Dear colleague,

In a p-channel transistor whose valence band runs into the gap as an exponential tail, the hole mobility you extract from a transfer curve is a power of the gate overdrive. The exponent gives you the width of the tail. The eight problems below build this result, each with its solution directly behind it, and the last applies it to a p-type SnO transistor.

Conventions. E is the electron energy, Ev the valence band edge, EF the Fermi level, k the Boltzmann constant and q > 0 the elementary charge. The coordinate x runs from the gate insulator (x = 0) into the film. The local distance η(x) = EF − Ev(x) is positive when the Fermi level lies in the gap. The tail has g(E) = g₀ exp[−(E − Ev)/kT₀] states per energy and volume above Ev. A tail state holds at most one hole, carries charge +q when it holds one and is neutral when it does not. T is the film temperature, and a = T/T₀. Except in Problem 7, T < T₀.

PROBLEM 1. How many holes sit in the tail?

Find the density pt of trapped holes for a given η. Let the tail formula run over all energies for now.

Solution. A state at height w = E − Ev holds a hole with the probability that no electron is there, 1/{1 + exp[(η − w)/kT]}. Hence

pt = g₀ ∫ exp(−w/kT₀) / {1 + exp[(η − w)/kT]} dw, from −∞ to ∞.

Put y = (w − η)/kT. Then

pt = g₀ kT exp(−η/kT₀) J, with J = ∫ exp(−ay)/(1 + exp(−y)) dy, from −∞ to ∞.

At large positive y the integrand falls as exp(−ay), and at large negative y as exp[(1 − a)y]. The integral therefore converges for 0 < a < 1, which is the condition T < T₀.

Substitute t = 1/(1 + exp(−y)), so that dt = t(1 − t) dy and exp(−y) = (1 − t)/t. This gives

J = ∫ t^(−a) (1 − t)^(a−1) dt, from 0 to 1.

This is the beta function B(1 − a, a) = Γ(1 − a)Γ(a) = π/sin(πa). With kT = a kT₀ the result is

pt = P₀ exp(−η/kT₀), P₀ = g₀ kT₀ (πa)/sin(πa).

The trapped density follows the Fermi level with the tail energy kT₀ in the exponent, while T enters through the prefactor.

PROBLEM 2. What did the infinite limits cost?

The tail of the model starts at w = 0 and ends at the conduction band edge, w = Eg. Bound the relative excess of pt caused by the two added ranges, for 0 < η < Eg.

Solution. Below w = 0, replace the occupation probability by the larger quantity exp[−(η − w)/kT]. The added density is then less than

g₀ exp(−η/kT) ∫ exp[w(1/kT − 1/kT₀)] dw, from −∞ to 0,

which equals g₀ kT exp(−η/kT)/(1 − a). Divided by pt, this is

[sin(πa)/(π(1 − a))] exp[−(1 − a)η/kT].

Since sin(πa) = sin[π(1 − a)] < π(1 − a), the bracket is below 1, and

excess from below < exp[−(1 − a)η/kT].

Above w = Eg, replace the occupation probability by 1. The added density is less than g₀ kT₀ exp(−Eg/kT₀). Because (πa)/sin(πa) > 1, division by pt gives

excess from above < exp[−(Eg − η)/kT₀].

The formula of Problem 1 thus needs a Fermi level well away from both edges: by many kT/(1 − a) from the valence band, and by many kT₀ from the conduction band.

PROBLEM 3. How are mobile and trapped holes tied together?

Let the mobile holes in the valence band obey Boltzmann statistics, pf = Nv exp(−η/kT), with Nv the effective density of states. Express pf through pt.

Solution. Problem 1 gives exp(−η/kT₀) = pt/P₀. Raise this to the power T₀/T:

pf = Nv (pt/P₀)^(T₀/T).

The exponent exceeds 1, so the mobile density rises faster than the trapped one. The ratio pf/pt grows as pt^(T₀/T − 1). It is therefore largest where pt is largest, and the test of whether mobile holes may be left out of the space charge belongs there.

PROBLEM 4. How does the charge lie in the film?

Take a film deep enough to count as a half-space. Its space charge consists of the trapped holes, the law of Problem 1 is used at all depths, and both field and charge vanish far from the gate. Find the hole profile and its link to the sheet charge Q.

Solution. Let ψ be minus the electrostatic potential. The band edge follows Ev = constant + qψ, so η = constant − qψ, and pt is proportional to exp(qψ/kT₀). With film permittivity εs, Poisson's equation reads

d²ψ/dx² = q pt/εs.

Multiply by dψ/dx. Since q pt dψ = kT₀ dpt, one integration from the field-free depth gives

½ (dψ/dx)² = kT₀ pt/εs.

Holes accumulate at the insulator, so ψ falls with x and dψ/dx = −√(2kT₀ pt/εs). Integrating Poisson's equation over the film gives Q = q ∫ pt dx = εs |dψ/dx| at x = 0. With ps = pt(0),

Q = √(2εs kT₀ ps), or ps = Q²/(2εs kT₀).

The surface density is quadratic in the sheet charge. For the profile, use dpt/dx = (q pt/kT₀) dψ/dx. Then

d(pt^(−½))/dx = q/√(2εs kT₀),

a constant. Hence

pt(x) = ps/(1 + x/L)², L = 2εs kT₀/(qQ).

The integral of this profile is ps L, so Q = q ps L, in agreement with the two expressions above. Half of the trapped charge lies within the depth L, and L shrinks as 1/Q.

PROBLEM 5. May the gate charge be written as capacitance times overdrive?

Let C be the insulator capacitance per area, and define the overdrive of the p-channel device as V = Vt − Vg > 0. Find the error in slope when Q = CV is used with a fixed Vt.

Solution. The gate voltage divides between insulator and film:

−Vg = Q/C + ψs + constant,

where ψs = ψ(0). Since ps is proportional both to exp(qψs/kT₀) and to Q², we have ψs = (2kT₀/q) ln Q + constant. Differentiation gives

−dVg/d(Q/C) = 1 + 2kT₀/(q Q/C).

With V written for Q/C, the film takes the fraction 2kT₀/(qV) of the insulator's voltage change. The law Q = CV with fixed Vt therefore holds for V much larger than 2kT₀/q, and this is a premise from here on.

PROBLEM 6. What do conductance and mobility do?

Let each mobile hole have the band mobility μ₀ and let trapped holes carry no current. At small drain voltage the channel is uniform along its length. Find the sheet conductance G and the field-effect mobility μFE = (1/C) dG/dV.

Solution. From Problems 3 and 4, with pfs = pf(0),

pf(x) = pfs (1 + x/L)^(−2T₀/T).

Integration over the film gives

G = q μ₀ pfs L/(2T₀/T − 1).

Now insert Q = CV. The length L is proportional to 1/V. The surface density ps is proportional to V², so pfs is proportional to V^(2T₀/T). Written out,

G = μ₀ Nv [2εs kT₀/(CV)] [C²V²/(2εs kT₀ P₀)]^(T₀/T) / (2T₀/T − 1).

Therefore G is proportional to V^(2T₀/T − 1). The derivative is dG/dV = (2T₀/T − 1) G/V, which cancels the denominator of G:

μFE = q μ₀ pfs L/(CV) = μ₀ pfs/ps.

The last step used CV = Q = q ps L. The mobility read from the slope is the band mobility times the ratio of mobile to trapped holes at the interface, and

μFE is proportional to V^(2T₀/T − 2).

If you divide conductance by charge instead, you obtain G/(CV) = μFE/(2T₀/T − 1). This has the same power of V and a smaller prefactor, so a quoted mobility needs its definition beside it.

PROBLEM 7. What happens when T exceeds T₀?

The integral of Problem 1 then diverges at its lower end. Start the tail at w = 0, let it run upward without end, and find pt in the limit η/kT → ∞ at fixed T > T₀. Does the mobility still depend on the gate in this limit?

Solution. For η/kT → ∞ the occupation probability approaches exp[−(η − w)/kT] at each fixed w and never exceeds it. The integral with this replacement converges for T > T₀, so the limit may be taken under the integral:

pt → g₀ exp(−η/kT) ∫ exp[−w(1/kT₀ − 1/kT)] dw, from 0 to ∞,

which equals g₀ kT₀ exp(−η/kT)/(1 − T₀/T).

In this limit trapped and mobile holes share the same exponent, and their ratio is a constant:

κ = pf/pt = Nv (1 − T₀/T)/(g₀ kT₀).

With both kinds of hole counted in Q, the conductance is G = μ₀ Q κ/(1 + κ), and μFE = μ₀ κ/(1 + κ) does not depend on V. This fits the result below T₀, where the exponent 2T₀/T − 2 goes to zero as T rises to T₀. 

PROBLEM 8. Your p-type SnO transistor with a broad valence tail

Suppose that at 300 K the field-effect mobility rises by a factor of 7.5 when the overdrive goes from 5 V to 10 V. Find T₀, the charge profile and the mobility at the higher overdrive. Check the premises, and predict the same mobility factor at 350 K.

The model device has an assumed gate insulator of thickness 100 nm and relative permittivity 4. For the film, assume a relative permittivity of 15, g₀ = 10²¹ eV⁻¹ cm⁻³, Nv = 2 × 10¹⁹ cm⁻³ and μ₀ = 10 cm² V⁻¹ s⁻¹. Take the gap of the film as that of litharge SnO, 0.7 eV (Waroquiers, 2013). Assume further that the litharge c axis stands along the film normal, with c = 4.835 Å (listed under "Electronic properties of the Sn1−xPbxO alloy", 2020).

Solution.

Step 1, the tail. Call the two overdrives V₁ and V₂ and the mobility factor M. Problem 6 gives M = (V₂/V₁)^(2T₀/T − 2), so

T₀ = T [1 + ln M/(2 ln(V₂/V₁))] = 736 K.

The tail energy is kT₀ = 63.4 meV, against kT = 25.9 meV. The conductance exponent is 3.91 and the mobility exponent 2.91. This step used none of the assumed values: C, εs, g₀, Nv and μ₀ cancel from the ratio.

Step 2, the charge at V₂. The gate induces Q/q = 2.21 × 10¹² holes per cm². Problem 4 gives L = 4.76 nm and ps = 4.65 × 10¹⁸ cm⁻³. Inverting Problem 1,

η(0) = kT₀ ln(P₀/ps) = 0.184 eV.

Step 3, the mobility at V₂. The mobile density at the interface is pfs = 1.61 × 10¹⁶ cm⁻³, so pfs/ps = 0.00347. Hence

μFE = μ₀ pfs/ps = 0.0347 cm² V⁻¹ s⁻¹.

This absolute value belongs to the model, because it rests on the assumed parameters.

Step 4, where the current flows. The share of G beyond depth x is (1 + x/L)^(1 − 2T₀/T). Setting it to one half gives

x = L [2^(1/(2T₀/T − 1)) − 1] = 0.923 nm,

or 1.91 lattice constants c. Half of the trapped charge reaches down to L, which is deeper: the current crowds toward the insulator more strongly than the charge does.

Step 5, the premises.

– Lower limit of the tail integral: at V₂ the excess at the interface is below 0.015. At V₁ the Fermi level lies farther from the valence edge, and the bound is smaller.

– Upper limit: the bound is larger at V₁, where it is 0.0012 at the interface. Since η grows inward by 2kT₀ ln(1 + x/L), this bound grows as (1 + x/L)². At the depth beyond which one hundredth of the conductance remains, it is 0.012.

– Mobile holes in the space charge: the ratio pfs/ps of Step 3 is the largest in the film at V₂, and it is smaller at V₁.

– Fixed Vt: the fraction 2kT₀/(qV) is 0.025 at V₁ and half of that at V₂.

Step 6, the prediction. Keep the same tail and the same premises at 350 K. The mobility exponent becomes 2.21, and the same change of overdrive raises the mobility by a factor of 4.61. The surface density ps at given V contains T₀ and not T, so it is unchanged. The lower-limit bound at V₂ becomes 0.036.

You can use this second factor as a check on your transistor. Within the model, both temperatures must return the same T₀ from the formula of Step 1. 

How should the rise of the mobility with overdrive differ between the two temperatures? The plot shows μFE divided by its value at V₁ = 5 V, at 300 K and at 350 K, with the tail held at T₀ = 736 K. Both curves start from 1, but the warmer film gives the flatter one, and at V₂ = 10 V they reach 7.5 and 4.61.

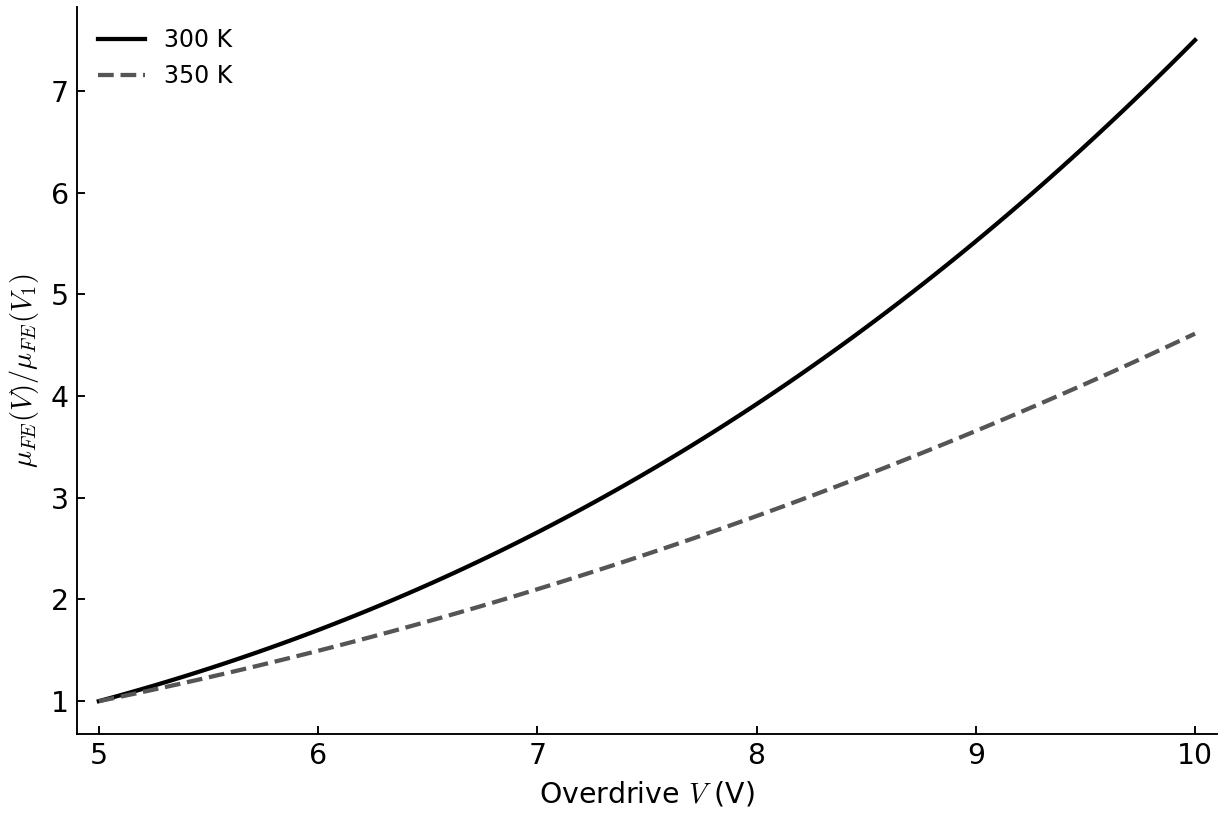

